\section*{Free-particle Green's function as a diffusion kernel}

\subsection*{Problem}

A system of $N$ nonrelativistic particles of equal mass $m$ moves in unbounded three-dimensional space without any potential, $V=0$. Its $d=3N$ Cartesian coordinates form the vector $\mathbf R=(R_1,\dots,R_d)$. The particles are treated as distinguishable, so no exchange symmetry is imposed. The imaginary time $\tau$ has the dimension of an inverse energy.

\begin{enumerate}
\item[(a)] Show that the imaginary-time Schr\"odinger equation is a diffusion equation, and identify $D$. \hfill [3 marks]
\item[(b)] Express its solution through a Green's function $G(\mathbf R',\mathbf R,\tau)$ written as a Fourier integral. \hfill [4 marks]
\item[(c)] Evaluate the integral and verify the result. \hfill [5 marks]
\item[(d)] Show that $G$ is a transition probability density, and find the variance of each coordinate step and the mean square displacement. \hfill [4 marks]
\item[(e)] Give a sampling rule for $G$, and show that successive steps compose. \hfill [4 marks]
\item[(f)] One electron of a model semiconductor is described by its bare mass $m_e$ and its kinetic energy alone. Evaluate the step lengths for $\tau=0.01\,E_h^{-1}$, where $E_h$ is the hartree. \hfill [4 marks]
\end{enumerate}

\subsection*{Solution (a): the diffusion equation}

With $V=0$ the Hamiltonian is the kinetic energy operator,
\begin{equation}
H=-\frac{\hbar^2}{2m}\nabla^2,\qquad \nabla^2=\sum_{j=1}^{d}\frac{\partial^2}{\partial R_j^2}.
\label{eq:H}
\end{equation}
The real-time equation is $i\hbar\,\partial\psi/\partial t=H\psi$. Imaginary time is introduced by $t=-i\hbar\tau$. The chain rule gives
\begin{equation}
\frac{\partial\psi}{\partial\tau}=\frac{dt}{d\tau}\,\frac{\partial\psi}{\partial t}
=-i\hbar\,\frac{\partial\psi}{\partial t}=-H\psi .
\label{eq:chain}
\end{equation}
Inserting \eqref{eq:H} yields
\begin{equation}
\frac{\partial\psi}{\partial\tau}=D\,\nabla^2\psi,\qquad D=\frac{\hbar^2}{2m}.
\label{eq:diff}
\end{equation}
This is the diffusion equation in $d$ dimensions. It has the form of a conservation law, $\partial\psi/\partial\tau=-\nabla\cdot\mathbf J$, with the current $\mathbf J=-D\nabla\psi$ of Fick's law. The diffusing density is $\psi$ itself, and not $|\psi|^2$, because \eqref{eq:diff} is linear in $\psi$ and governs $\psi$.

\textbf{Units.} Since $\tau$ is an inverse energy, $D$ has the dimension energy times length squared, and $D\tau$ is a length squared. If the variable $s=\hbar\tau$, which has the dimension of time, is used instead, then $\partial\psi/\partial s=(\hbar/2m)\nabla^2\psi$. The coefficient becomes $D_s=\hbar/2m$, and $D_s s=D\tau$. Lengths obtained from either convention therefore agree.

\subsection*{Solution (b): Fourier form of the Green's function}

The initial function $\psi_0(\mathbf R)=\psi(\mathbf R,0)$ is taken to be smooth and, with all its derivatives, to decrease faster than any inverse power of $|\mathbf R|$. The solution is sought among functions with the same decrease, uniformly on each finite interval $0\le\tau\le T$, for $\psi$, its spatial derivatives and $\partial\psi/\partial\tau$. The Fourier convention is
\begin{equation}
\hat\psi(\mathbf k,\tau)=\int e^{-i\mathbf k\cdot\mathbf R}\,\psi(\mathbf R,\tau)\,d^dR,
\qquad
\psi(\mathbf R,\tau)=\int e^{i\mathbf k\cdot\mathbf R}\,\hat\psi(\mathbf k,\tau)\,\frac{d^dk}{(2\pi)^d}.
\label{eq:FT}
\end{equation}
The assumed decrease allows $\partial/\partial\tau$ to be taken under the first integral. Two integrations by parts in each coordinate, whose boundary terms vanish, turn $\nabla^2$ into $-k^2$ with $k=|\mathbf k|$. Equation \eqref{eq:diff} becomes an ordinary differential equation for each $\mathbf k$,
\begin{equation}
\frac{\partial\hat\psi}{\partial\tau}=-Dk^2\,\hat\psi
\quad\Longrightarrow\quad
\hat\psi(\mathbf k,\tau)=e^{-Dk^2\tau}\,\hat\psi_0(\mathbf k).
\label{eq:ode}
\end{equation}
The solution of this first-order equation is unique, so $\psi$ is unique in the stated class. It also belongs to that class: derivatives of $e^{-Dk^2\tau}$ with respect to $\mathbf k$ and $\tau$ are polynomials in $\mathbf k$ and $\tau$ times a factor no larger than 1, and $\hat\psi_0$ with all its derivatives decreases faster than any inverse power of $k$.

Transforming back and writing out $\hat\psi_0$ gives
\begin{equation}
\psi(\mathbf R',\tau)=\int\frac{d^dk}{(2\pi)^d}\;e^{i\mathbf k\cdot\mathbf R'-Dk^2\tau}
\int d^dR\;e^{-i\mathbf k\cdot\mathbf R}\,\psi_0(\mathbf R).
\label{eq:double}
\end{equation}
For $\tau>0$ the absolute value of the integrand is $e^{-Dk^2\tau}|\psi_0(\mathbf R)|$, which is integrable over $\mathbf k$ and $\mathbf R$ together. Fubini's theorem then permits the order of integration to be exchanged:
\begin{equation}
\psi(\mathbf R',\tau)=\int G(\mathbf R',\mathbf R,\tau)\,\psi_0(\mathbf R)\,d^dR,
\label{eq:prop}
\end{equation}
\begin{equation}
G(\mathbf R',\mathbf R,\tau)=\int\frac{d^dk}{(2\pi)^d}\;e^{i\mathbf k\cdot(\mathbf R'-\mathbf R)-Dk^2\tau}.
\label{eq:GF}
\end{equation}
In Dirac notation this kernel is $\langle\mathbf R'|e^{-\tau H}|\mathbf R\rangle$. The factor $e^{-Dk^2\tau}$ is the value of $e^{-\tau H}$ on a plane wave of energy $Dk^2=\hbar^2k^2/2m$.

\subsection*{Solution (c): evaluation and verification}

\textbf{Factorisation.} Let $\mathbf u=\mathbf R'-\mathbf R$ and $a=D\tau>0$. Both $k^2=\sum_j k_j^2$ and $\mathbf k\cdot\mathbf u=\sum_j k_ju_j$ are sums over coordinates, so the exponential in \eqref{eq:GF} is a product and
\begin{equation}
G=\prod_{j=1}^{d}g(u_j),\qquad
g(u)=\frac{1}{2\pi}\int_{-\infty}^{\infty}e^{iku-ak^2}\,dk .
\label{eq:g}
\end{equation}
In the one-dimensional integrals $k$ denotes a single component.

\textbf{Dependence on $u$.} The function $|k|e^{-ak^2}$ is integrable, which justifies differentiation under the integral. With $k\,e^{-ak^2}=-(2a)^{-1}\,d(e^{-ak^2})/dk$, one integration by parts gives
\begin{equation}
g'(u)=\frac{i}{2\pi}\int_{-\infty}^{\infty}k\,e^{iku-ak^2}dk
=\frac{i}{2\pi}\,\frac{iu}{2a}\int_{-\infty}^{\infty}e^{iku-ak^2}dk
=-\frac{u}{2a}\,g(u).
\label{eq:gode}
\end{equation}
The boundary term vanishes because $e^{-ak^2}\to0$ as $|k|\to\infty$. Integration of \eqref{eq:gode} yields $g(u)=g(0)\,e^{-u^2/(4a)}$.

\textbf{Prefactor.} The square of the remaining Gaussian integral is evaluated in polar coordinates:
\begin{equation}
\left(\int_{-\infty}^{\infty}e^{-ak^2}dk\right)^{2}
=2\pi\int_0^\infty e^{-a\rho^2}\rho\,d\rho=\frac{\pi}{a}.
\label{eq:gauss}
\end{equation}
Hence $g(0)=(2\pi)^{-1}\sqrt{\pi/a}=(4\pi a)^{-1/2}$, and
\begin{equation}
g(u)=\frac{1}{\sqrt{4\pi D\tau}}\;e^{-u^2/(4D\tau)} .
\label{eq:g1}
\end{equation}
The product over the $d$ coordinates is the required Green's function,
\begin{equation}
\boxed{\;G(\mathbf R',\mathbf R,\tau)=(4\pi D\tau)^{-d/2}
\exp\!\left[-\frac{|\mathbf R'-\mathbf R|^2}{4D\tau}\right],\qquad \tau>0.\;}
\label{eq:G}
\end{equation}

\textbf{Check of the differential equation.} Differentiation of \eqref{eq:G} with respect to $\tau$ gives
\begin{equation}
\frac{\partial G}{\partial\tau}=\left(-\frac{d}{2\tau}+\frac{|\mathbf u|^2}{4D\tau^2}\right)G .
\label{eq:dt}
\end{equation}
The gradient with respect to $\mathbf R'$ is $\nabla'G=-\mathbf u\,G/(2D\tau)$. Its divergence, with $\nabla'\cdot\mathbf u=d$, is
\begin{equation}
\nabla'^2G=\left(-\frac{d}{2D\tau}+\frac{|\mathbf u|^2}{4D^2\tau^2}\right)G .
\label{eq:lap}
\end{equation}
Multiplying \eqref{eq:lap} by $D$ reproduces \eqref{eq:dt}, so $\partial G/\partial\tau=D\nabla'^2G$.

\textbf{Check of the initial condition.} In \eqref{eq:prop} substitute $\mathbf R=\mathbf R'-\sqrt{2D\tau}\,\mathbf z$. The Jacobian $(2D\tau)^{d/2}$ combines with the prefactor of \eqref{eq:G} to give
\begin{equation}
\psi(\mathbf R',\tau)=\int\frac{e^{-|\mathbf z|^2/2}}{(2\pi)^{d/2}}\;
\psi_0\!\left(\mathbf R'-\sqrt{2D\tau}\,\mathbf z\right)d^dz .
\label{eq:init}
\end{equation}
Since $\psi_0$ is bounded and continuous, dominated convergence allows the limit $\tau\to0^+$ inside the integral. The Gaussian weight integrates to 1 by \eqref{eq:gauss} with $a=1/2$, so $\psi(\mathbf R',\tau)\to\psi_0(\mathbf R')$. In this sense $G\to\delta(\mathbf R'-\mathbf R)$.

\subsection*{Solution (d): probability density and moments}

\textbf{Positivity and normalisation.} Equation \eqref{eq:G} shows that $G>0$. With $v=u/\sqrt{4D\tau}$,
\begin{equation}
\int_{-\infty}^{\infty}g(u)\,du=\frac{1}{\sqrt\pi}\int_{-\infty}^{\infty}e^{-v^2}dv=1 ,
\label{eq:norm}
\end{equation}
and therefore $\int G(\mathbf R',\mathbf R,\tau)\,d^dR'=1$ for every $\mathbf R$. For a fixed starting point $\mathbf R$, $G$ is thus a probability density for the end point $\mathbf R'$.

\textbf{First moment.} The function $u\,g(u)$ is odd and integrable, so $\langle u_j\rangle=0$. The step has no drift.

\textbf{Second moment.} Equation \eqref{eq:gode} can be written $u\,g=-2D\tau\,g'$. One integration by parts, with vanishing boundary term, gives
\begin{equation}
\langle u_j^2\rangle=\int_{-\infty}^{\infty}u^2g\,du=-2D\tau\int_{-\infty}^{\infty}u\,g'\,du
=2D\tau\int_{-\infty}^{\infty}g\,du=2D\tau .
\label{eq:var}
\end{equation}
As the mean is zero, this is the variance of each coordinate step. Since $G$ is a product, different coordinates are independent, and
\begin{equation}
\langle u_ju_l\rangle=2D\tau\,\delta_{jl}.
\label{eq:cov}
\end{equation}
Summing the diagonal elements over the $d$ coordinates gives the mean square displacement in configuration space,
\begin{equation}
\boxed{\;\langle|\mathbf R'-\mathbf R|^2\rangle=\sum_{j=1}^{d}\langle u_j^2\rangle=2dD\tau .\;}
\label{eq:msd}
\end{equation}
For one particle in three dimensions it is $6D\tau$. For $N$ particles it is $6ND\tau$, of which each particle contributes $6D\tau$.

\subsection*{Solution (e): sampling and composition}

\textbf{Sampling rule.} Draw $d$ independent numbers $\xi_j$ from the normal distribution of mean 0 and variance 1, and set
\begin{equation}
R'_j=R_j+\sqrt{2D\tau}\;\xi_j,\qquad j=1,\dots,d .
\label{eq:sample}
\end{equation}
The density of $u_j=\sqrt{2D\tau}\,\xi_j$ follows by a change of variable:
\begin{equation}
\frac{1}{\sqrt{2D\tau}}\,\frac{1}{\sqrt{2\pi}}\,
\exp\!\left[-\frac12\,\frac{u_j^2}{2D\tau}\right]=g(u_j).
\label{eq:density}
\end{equation}
Independence of the $\xi_j$ makes the joint density the product $G$.

Let $\psi_0\ge0$ with $\int\psi_0\,d^dR=1$, and let walkers be distributed with density $\psi_0$. After one move \eqref{eq:sample} the density of end points is the sum over all starting points, $\int G(\mathbf R',\mathbf R,\tau)\psi_0(\mathbf R)\,d^dR$. By \eqref{eq:prop} this is $\psi(\mathbf R',\tau)$. The random walk therefore carries out the projection $e^{-\tau H}\psi_0$ for $V=0$, with the number of walkers unchanged.

\textbf{Composition.} Consider two successive steps with $a=D\tau_1$ and $b=D\tau_2$. For one coordinate let $v$ be the first displacement and $u$ the total displacement. Completing the square in $v$ gives
\begin{equation}
\frac{v^2}{4a}+\frac{(u-v)^2}{4b}
=\frac{u^2}{4(a+b)}+\frac{a+b}{4ab}\left(v-\frac{a\,u}{a+b}\right)^{2}.
\label{eq:square}
\end{equation}
The integral over $v$ of the last Gaussian is $\sqrt{4\pi ab/(a+b)}$ by \eqref{eq:gauss}. With the two prefactors,
\begin{equation}
\frac{1}{4\pi\sqrt{ab}}\sqrt{\frac{4\pi ab}{a+b}}\;e^{-u^2/[4(a+b)]}
=\frac{e^{-u^2/[4(a+b)]}}{\sqrt{4\pi(a+b)}} .
\label{eq:comp}
\end{equation}
This is $g$ for the time $\tau_1+\tau_2$. Taking the product over coordinates,
\begin{equation}
\int G(\mathbf R'',\mathbf R',\tau_2)\,G(\mathbf R',\mathbf R,\tau_1)\,d^dR'
=G(\mathbf R'',\mathbf R,\tau_1+\tau_2).
\label{eq:semi}
\end{equation}
By repetition, $n$ steps of length $\tau/n$ have the same end-point distribution as one step of length $\tau$. For $V=0$ the division into time steps introduces no error.

\subsection*{Solution (f): numerical illustration}

For one electron $d=3$ and $m=m_e$. The hartree and the Bohr radius $a_0$ satisfy $E_h=\hbar^2/(m_ea_0^2)$, so
\begin{equation}
D=\frac{\hbar^2}{2m_e}=\frac12\,E_h a_0^2,\qquad 2D\tau=(E_h\tau)\,a_0^2 .
\label{eq:au}
\end{equation}
With $E_h\tau=0.01$ the results of part (d) are:
\begin{itemize}
\item variance of each coordinate step: $2D\tau=0.0100\,a_0^2$;
\item standard deviation of each coordinate step: $\sqrt{2D\tau}=0.100\,a_0=0.0529$~\AA;
\item mean square displacement: $6D\tau=0.0300\,a_0^2$;
\item root-mean-square displacement: $\sqrt{6D\tau}=0.173\,a_0=0.0917$~\AA.
\end{itemize}

The fraction of steps longer than a length $L$ follows from the radial density $4\pi r^2G$. With $r=\sqrt{4D\tau}\,y$ and $x=L/\sqrt{4D\tau}$, integration by parts gives
\begin{equation}
P(r>L)=\frac{4}{\sqrt\pi}\int_x^\infty y^2e^{-y^2}dy
=\operatorname{erfc}(x)+\frac{2x}{\sqrt\pi}\,e^{-x^2}.
\label{eq:tail}
\end{equation}
For $L=\sqrt{6D\tau}$ one has $x=\sqrt{3/2}$, independent of $D$ and $\tau$, and $P=0.392$. At the chosen time step this is the fraction of free-electron moves longer than $0.173\,a_0$.

The radial density $4\pi r^2G$ is plotted against the step length $r$ for one free electron at $E_h\tau=0.01$, $0.02$ and $0.04$. As $\tau$ increases, the maximum moves to longer steps and the distribution becomes broader and lower. The vertical line marks $\sqrt{6D\tau}$ for $E_h\tau=0.01$, and the area under the corresponding curve to its right is $P=0.392$.

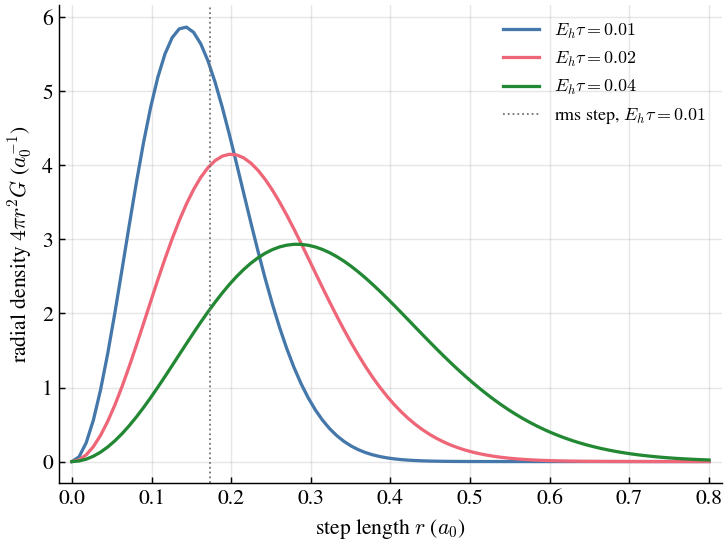

